# Mean dishing under a Gaussian spread of clearing times

Dishing $D$ is the depth of the surface of a damascene metal line below the adjacent dielectric, counted positive for recessed metal. It starts to grow when the metal overburden clears. Sites that clear at different times receive different amounts of overpolish, so the mean dishing is an average over a distribution of times. We derive the dishing at one site, average it over a Gaussian distribution, and compare the result with the dishing at the mean time.

## Premises

1. **Geometry.** Each site is an array of metal lines in a dielectric, with metal area fraction $\rho$ between 0 and 1. A flat metal overburden of thickness $h$ covers the array and stays flat until it clears, so $D=0$ at clearing. All sites are polished for the same total time $T$.
2. **Removal law.** Each material obeys Preston's law: its removal rate is proportional to the local pressure. At the applied pressure $P$, the reference blanket rates are $R_m$ for the metal and $R_d$ for the dielectric, with $R_m>R_d>0$.
3. **Pad.** The pad acts as a bed of independent linear springs with stiffness $k$, in pressure per unit compression. The pressure averaged over an array equals $P$. The values of $P$, $k$ and $\rho$ are the same at all sites.
4. **Rate variation.** At a given site, both removal rates are multiplied by the same factor $g$, which is constant in time. A site with $g=1$ polishes at the reference rates.
5. **Statistics.** The local overpolish time, defined as $t=gT-h/R_m$, is Gaussian over the sites, with mean $m>0$ and standard deviation $s>0$. Step 2 shows why this is the relevant time.

## Step 1: The rate equation at one site

After clearing, the pad is compressed less over the recessed metal than over the dielectric, by the depth $D$. The pressures $p_m$ on the metal and $p_d$ on the dielectric therefore satisfy

$$p_d-p_m=kD,\qquad \rho\,p_m+(1-\rho)\,p_d=P.$$

The second relation is the load balance of premise 3. Solving the pair gives

$$p_m=P-(1-\rho)kD,\qquad p_d=P+\rho kD.$$

Metal removal deepens the recess, and dielectric removal makes it shallower. With $\theta$ the clock time from the start of polishing, premises 2 and 4 give

$$\frac{dD}{d\theta}=g\,\frac{R_m p_m-R_d p_d}{P}=g\left\{R_m-R_d-\frac{k}{P}\big[(1-\rho)R_m+\rho R_d\big]D\right\}.$$

Define a time constant and a steady-state dishing by

$$\tau=\frac{P}{k\,[(1-\rho)R_m+\rho R_d]},\qquad d_{ss}=(R_m-R_d)\,\tau. \tag{1}$$

The rate equation then becomes

$$\frac{dD}{d\theta}=\frac{g}{\tau}\,(d_{ss}-D). \tag{2}$$

At $D=d_{ss}$ the pressure on the metal is $PR_d/[(1-\rho)R_m+\rho R_d]$, which is positive. Since $p_m$ falls as $D$ grows, the pad stays in contact with the metal throughout $0\le D\le d_{ss}$, as the pressure relations require.

## Step 2: Dishing as a function of overpolish time

The flat overburden is removed at the rate $gR_m$, so it clears at $\theta_c=h/(gR_m)$. By equation (2), the difference $d_{ss}-D$ decays exponentially at the rate $g/\tau$, starting from $d_{ss}$ at $\theta_c$. At the end of polishing, a cleared site has

$$D=d_{ss}\left[1-e^{-g(T-\theta_c)/\tau}\right].$$

The combination in the exponent is

$$g\,(T-\theta_c)=gT-\frac{h}{R_m}=t.$$

Thus $t$ is the overpolish time converted to the reference rate. It includes both effects of a high local rate: the site clears earlier, and it dishes faster afterwards. A site with $t<0$ has not cleared and has no dishing. All sites therefore follow one curve,

$$D(t)=\begin{cases}d_{ss}\left(1-e^{-t/\tau}\right), & t\ge 0,\\ 0, & t<0.\end{cases} \tag{3}$$

Because $t$ is linear in $g$ and in $h$, premise 5 holds in two simple cases. If $g=1$ everywhere and the thickness is Gaussian, the clearing time is Gaussian and $s$ is its standard deviation. If instead $h$ is uniform and $g$ is Gaussian with mean 1 and standard deviation $\sigma_g$, then

$$m=T-\frac{h}{R_m},\qquad s=\sigma_g T. \tag{4}$$

The formal Gaussian tail with $g\le0$ has $t<0$ and is counted as uncleared.

## Step 3: The Gaussian average

Write the standard normal density, its cumulative distribution and its upper tail as

$$\varphi(x)=\frac{e^{-x^2/2}}{\sqrt{2\pi}},\qquad \Phi(x)=\int_{-\infty}^{x}\varphi(u)\,du,\qquad Q(x)=1-\Phi(x).$$

The density of overpolish times is $w(t)=\varphi\big((t-m)/s\big)/s$. The mean is taken over all sites, with uncleared sites contributing zero:

$$\langle D\rangle=d_{ss}\left[\int_0^\infty w(t)\,dt-\int_0^\infty e^{-t/\tau}w(t)\,dt\right]. \tag{5}$$

With $u=(t-m)/s$ and the symmetry of $\varphi$, the first integral equals $\Phi(m/s)$. This is the cleared fraction of the sites, and $Q(m/s)$ is the uncleared fraction.

In the second integral, complete the square in the exponent:

$$-\frac{t}{\tau}-\frac{(t-m)^2}{2s^2}=-\frac{\left(t-m+s^2/\tau\right)^2}{2s^2}-\frac{m}{\tau}+\frac{s^2}{2\tau^2}.$$

Introduce the abbreviations

$$A=\exp\left(-\frac{m}{\tau}+\frac{s^2}{2\tau^2}\right),\qquad z=\frac{m-s^2/\tau}{s}. \tag{6}$$

The product $e^{-t/\tau}w(t)$ is then $A$ times a normalised Gaussian of the same width $s$, centred at $m-s^2/\tau$. That centre lies $z$ standard deviations above zero, so the second integral equals $A\,\Phi(z)$. Equation (5) becomes

$$\langle D\rangle=d_{ss}\left[\Phi(m/s)-A\,\Phi(z)\right]. \tag{7}$$

No approximation beyond premises 1 to 5 has entered this result.

## Step 4: The short formula and its error

Suppose that $m-s^2/\tau\gg s$, which means $z\gg1$. Since $m/s=z+s/\tau$ exceeds $z$, both cumulative distributions in equation (7) approach 1. Replacing them by 1 gives the short formula

$$\boxed{\;\langle D\rangle\approx D_G=d_{ss}\left[1-\exp\left(-\frac{m}{\tau}+\frac{s^2}{2\tau^2}\right)\right]\;} \tag{8}$$

To find its error, subtract equation (8) from equation (7):

$$\langle D\rangle-D_G=d_{ss}\left[A\,Q(z)-Q(m/s)\right]=d_{ss}\int_{-\infty}^{0}\left(e^{-t/\tau}-1\right)w(t)\,dt. \tag{9}$$

The integral form follows from the same completed square, applied to negative $t$. It shows that the short formula continues the exponential branch of equation (3) to uncleared sites and assigns them a negative dishing. The integrand is positive, so $D_G$ underestimates the mean. Dropping the term $-Q(m/s)$ gives an upper bound:

$$0<\langle D\rangle-D_G<d_{ss}\,A\,Q(z). \tag{10}$$

For $z>0$ we have $m>s^2/\tau$, so $A<1$. Also, $u/z>1$ for every $u>z$, so

$$Q(z)<\int_z^\infty\frac{u}{z}\,\varphi(u)\,du=\frac{\varphi(z)}{z}. \tag{11}$$

The error is therefore less than $d_{ss}\,\varphi(z)/z$, which falls faster than $e^{-z^2/2}$ as $z$ grows.

The weaker condition $m\gg s$ is insufficient. If $s>2m\tau/s$, then $A>1$ and $D_G$ is negative, however large $m/s$ may be.

## Step 5: Comparison with dishing at the mean time

A site with the mean overpolish time has $D(m)=d_{ss}(1-e^{-m/\tau})$. Subtracting equation (8) gives

$$D(m)-D_G=d_{ss}\,e^{-m/\tau}\left(e^{s^2/(2\tau^2)}-1\right)=d_{ss}\,A\left(1-e^{-s^2/(2\tau^2)}\right). \tag{12}$$

This is positive for every $s>0$, so **the short formula lies below the dishing at the mean time**. The cause is the concavity of the exponential branch: extra overpolish adds less dishing than an equal shortfall takes away. For $z>0$, equation (8) can also be written $D_G=D\big(m-s^2/(2\tau)\big)$. In the short formula, the spread thus acts like a reduction of the overpolish time by $s^2/(2\tau)$.

For the full mean, the positive error in equation (9) works against this deficit. Subtracting equation (9) from equation (12) gives

$$D(m)-\langle D\rangle=d_{ss}\left\{A\left[1-e^{-s^2/(2\tau^2)}-Q(z)\right]+Q(m/s)\right\}.$$

A sufficient condition for $\langle D\rangle<D(m)$ is therefore

$$Q(z)\le 1-e^{-s^2/(2\tau^2)}. \tag{13}$$

A large $z$ does not by itself guarantee this ordering. To see why, let $\tau\to\infty$ at fixed $m$ and $s$. For positive $t$, the quantity $\tau(1-e^{-t/\tau})$ rises monotonically to $t$, so the limit may be taken under the integral:

$$\frac{\langle D\rangle}{D(m)}\to\frac1m\int_0^\infty t\,w(t)\,dt=1-Q(m/s)+\frac{s}{m}\,\varphi(m/s).$$

By inequality (11), applied at $m/s$, this limit exceeds 1. The concavity has disappeared, while the convex corner of equation (3) at $t=0$ remains and raises the mean.

Finally, $D(t)$ never decreases and is strictly increasing for $t>0$. The sites with $D>D(m)$ are thus those with $t>m$, which make up half of the population. Hence $D(m)$ is the median dishing, and a mean below $D(m)$ leaves half of the sites dished more deeply than $D(m)$.

## Illustration: tungsten clearing with a strong edge-rate variation

Consider a model tungsten polish. The population is the set of sites in the edge band of a wafer, where the overburden is uniform and the rate factor is taken to be Gaussian with mean 1. All values in the following table are assumed, so the results belong to the model.

| Assumed parameter | Value |
|---|---|
| Tungsten overburden $h$ | 300 nm |
| Mean blanket tungsten rate $R_m$ in the band | 5 nm/s |
| Mean blanket dielectric rate $R_d$ in the band | 0.5 nm/s |
| Metal fraction $\rho$ | 0.5 |
| Applied pressure $P$ | 20 kPa |
| Pad stiffness $k$ | 0.4 kPa/nm |
| Standard deviation $\sigma_g$ of the rate factor | 0.12 |
| Total polish time $T$ | 100 s |

Equation (1) gives a time constant of 18.2 s and a steady-state dishing of 81.8 nm. Equation (4) gives a mean overpolish time of 40 s with a standard deviation of 12 s. The uncleared fraction is 0.043 %.

Equation (3) gives the dishing at the mean rate and at two standard deviations on either side:

| Site | $g$ | Clearing time $\theta_c$ (s) | Overpolish $t$ (s) | Dishing (nm) |
|---|---|---|---|---|
| Slow | 0.76 | 78.9 | 16.0 | 47.9 |
| Mean rate | 1 | 60.0 | 40.0 | 72.8 |
| Fast | 1.24 | 48.4 | 64.0 | 79.4 |

The slow site falls further below the middle value than the fast site rises above it, as concavity requires.

From equation (6), $z$ is 2.67 and $A$ is 0.138. The short formula (8) gives a mean dishing of **70.55 nm**. The tail $Q(z)$ is 0.0038, so inequality (10) limits the error to 0.042 nm. The full expression (7) gives 70.55 nm, and the actual error from equation (9) is 0.0072 nm.

The right-hand side of condition (13) is 0.196, which exceeds $Q(z)$, so the full mean must lie below the dishing at the mean time. That dishing is 72.75 nm, and it overstates the mean over the edge band by 2.20 nm.

The standard deviation $\sigma_g$ of the rate factor is varied in the plot, which compares $\langle D\rangle$, $D_G$ and $D(m)$ at fixed $m$ = 40 s, $\tau$ = 18.2 s and $d_{ss}$ = 81.8 nm. As the spread grows, the full mean falls further below $D(m)$, and at the assumed $\sigma_g$ = 0.12 the short formula still follows it closely. By $\sigma_g$ = 0.27, where $z=0$, the short formula lies well below the full mean, because it assigns a negative dishing to the growing fraction of uncleared sites.

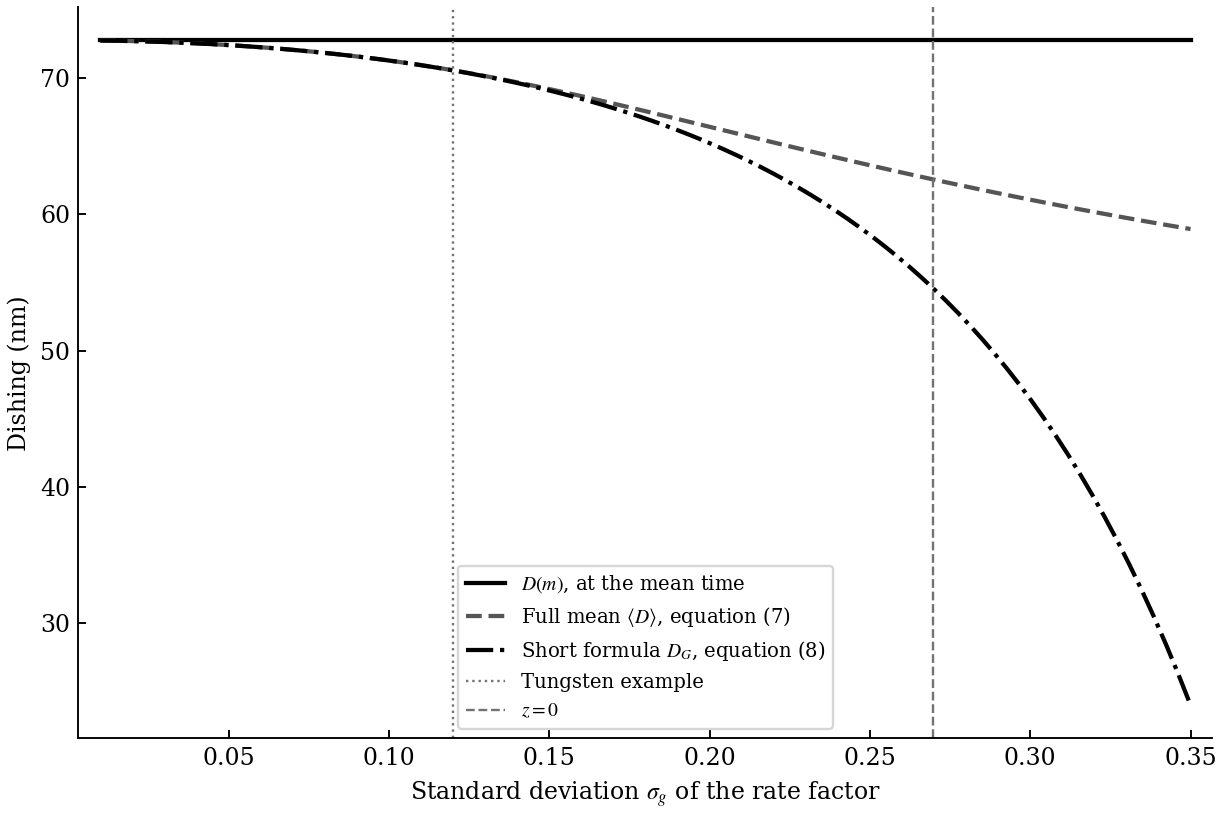

